# Relaxation, correlation and the loss of a ground state

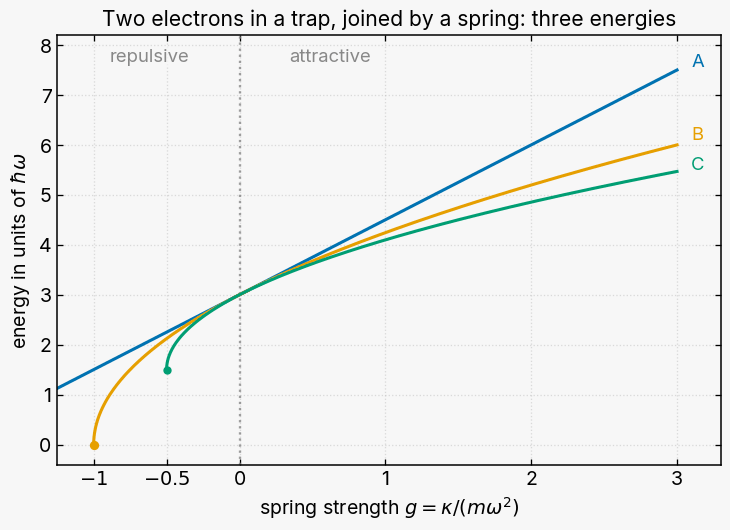

Two electrons of mass $m$ and opposite spin sit in a three-dimensional harmonic trap of frequency $\omega$. In this solvable model, a spring energy $\tfrac12\kappa|\mathbf r_1-\mathbf r_2|^2$ replaces their Coulomb repulsion. The curves show, in some order:

- the exact ground-state energy;
- the mean energy with both electrons kept in the bare trap's lowest orbital;
- the lowest energy with both electrons in one common, adjustable orbital.

## Exercise

1. Assign A, B and C.
2. At $g=3$, what fraction of the lowering from the frozen-orbital energy to the exact energy is due to correlation?
3. The spring leaves the centre-of-mass motion unchanged. Use the height of C's end dot to find the frequency of the relative motion there.
4. Is there a ground state to the left of that dot, where B continues? Test this by shifting the two electron clouds rigidly to $+\mathbf d$ and $-\mathbf d$.

## Solution

**1.** Each added freedom can only lower the minimum. A therefore has frozen orbitals, B an adjustable common orbital, and C is exact.

**2.** At the right-hand end, A, B and C lie near 7.5, 6.0 and 5.5. Adjusting the orbital gains 1.5; correlation gains another 0.5. Its share is $0.5/2.0$, about one quarter.

**3.** The dot's height is $\tfrac32\hbar\omega$, exactly the zero-point energy of the centre of mass in three dimensions. Nothing remains for the relative motion, so its frequency has fallen to zero: the repulsion has cancelled the trap for this motion.

**4.** The shift changes the trap energy by $m\omega^2d^2$ and the spring energy by $\tfrac12\kappa(2d)^2=2\kappa d^2$. Together,

$$\Delta E=m\omega^2d^2(1+2g).$$

This changes sign at the $g$ of C's dot. Further left, separation lowers the energy without limit, so no ground state exists. B stays finite because a common orbital gives both electrons the same centre, which forbids this escape.